# Dissolution time of a residual ceria particle

A ceria particle left after polishing dissolves through two steps in series: reagent diffuses to it, then reacts at its surface. One concentration mode gives the dissolution time in closed form.

## Premises

- The particle is a sphere of radius $a(t)$, with $a(0)=R$. Its density $\rho$ and molar mass $M$ give $n=\rho/M$ moles of formula units per volume.
- The liquid is stagnant and unbounded, so shielding by the wafer is left out.
- The reagent has constant diffusivity $D$. Its molar concentration $u$ tends to $c$ far away.
- The surface consumes reagent at the flux $J=k\,u(a)$. One molecule removes one formula unit, and the dissolved products do not affect the rate.
- Diffusion is quasi-steady: $\nabla^2u=0$ at each instant.

## The one-mode model

At distance $r$ from the centre, take

$$u(r)=c-B\,\frac{a}{r},$$

which satisfies Laplace's equation. Diffusive supply equals surface consumption, $D\,\partial_r u=ku$ at $r=a$, so $DB/a=k(c-B)$. Hence

$$B=\frac{c\,ka}{D+ka},\qquad J=\frac{c}{1/k+a/D}.$$

The reaction resistance $1/k$ and the diffusion resistance $a/D$ add. The solid balance $n\,da/dt=-J$ separates, and integration down to zero radius gives

$$\boxed{t_d=\frac{n}{c}\int_0^R\left(\frac1k+\frac aD\right)da=\frac{\rho}{Mc}\left[\frac Rk+\frac{R^2}{2D}\right]}$$

With $\lambda=D/k$, the radius on the way is

$$a(t)=\sqrt{\lambda^2+\frac{2Dc}{n}(t_d-t)}-\lambda .$$

## Comparison with the general solution

The general harmonic field outside the sphere that tends to $c$ is a sum over spherical harmonics $Y_{lm}$:

$$u=c-\sum_{l,m}B_{lm}\left(\frac ar\right)^{l+1}Y_{lm}.$$

The surface condition becomes

$$\sum_{l,m}\left[k+\frac{(l+1)D}{a}\right]B_{lm}Y_{lm}=kc .$$

The right side has no angular dependence and every bracket is positive, so all amplitudes with $l\ge1$ vanish. The one-mode time is therefore the general result under these premises, for any $kR/D$.

## Numbers

Take a particle of diameter 100 nm in a cleaner with 10 mol/m³ of reagent, which stands for ascorbic acid. Atomic masses of 140.12 amu (Ce) and 15.999 amu (O) give a molar mass of 172 g/mol for CeO₂.

Assume a density of 7 g/cm³, a diffusivity of 5 × 10⁻¹⁰ m²/s, the one-to-one stoichiometry and the four surface constants below. The times belong to this model rather than to a measured cleaner.

| Assumed $k$ (m/s) | Reaction term (s) | Diffusion term (s) | $t_d$ (s) |
|---|---|---|---|
| 1 × 10⁻⁶ | 203 | 0.0102 | 203 |
| 1 × 10⁻⁴ | 2.03 | 0.0102 | 2.04 |
| 0.01 | 0.0203 | 0.0102 | 0.0305 |
| 1 | 2.03 × 10⁻⁴ | 0.0102 | 0.0104 |

The two terms are equal at $k=2D/R$, here 0.0200 m/s. Well below this value, $t_d$ scales as $R/k$; well above it, as $R^2/D$.

Because the two resistances add, the larger one sets the dissolution time, as the plot of $t_d$ and its two terms against $k$ shows for $R$ = 50 nm, $c$ = 10 mol/m³ and $D$ = 5 × 10⁻¹⁰ m²/s. The total follows the reaction term at small $k$, bends near $k=2D/R$ and levels off at the diffusion term of 0.0102 s, which no faster surface reaction can shorten.

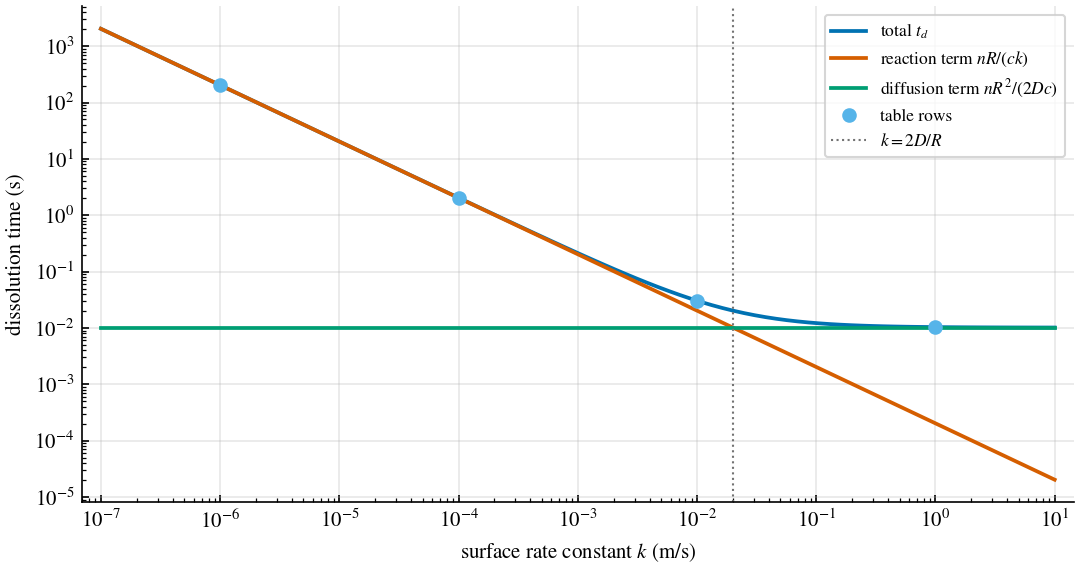

The ratio of the diffusion time $R^2/D$ to $t_d$ is below $2Mc/\rho$, here 4.92 × 10⁻⁴. The field thus has time to adjust, consistent with the quasi-steady premise.

## Consequences for the clean

A clean of duration $\tau$ dissolves particles up to the radius

$$R_{\max}=\sqrt{\lambda^2+2Dc\tau/n}-\lambda .$$

For the first row and a 60 s clean, the limiting diameter is 29.5 nm, so the 100 nm particle survives. Faster diffusion cannot clear it, because the reaction term alone exceeds $\tau$. Since $t_d\propto1/c$, clearing it in that time requires at least 33.9 mol/m³ of reagent.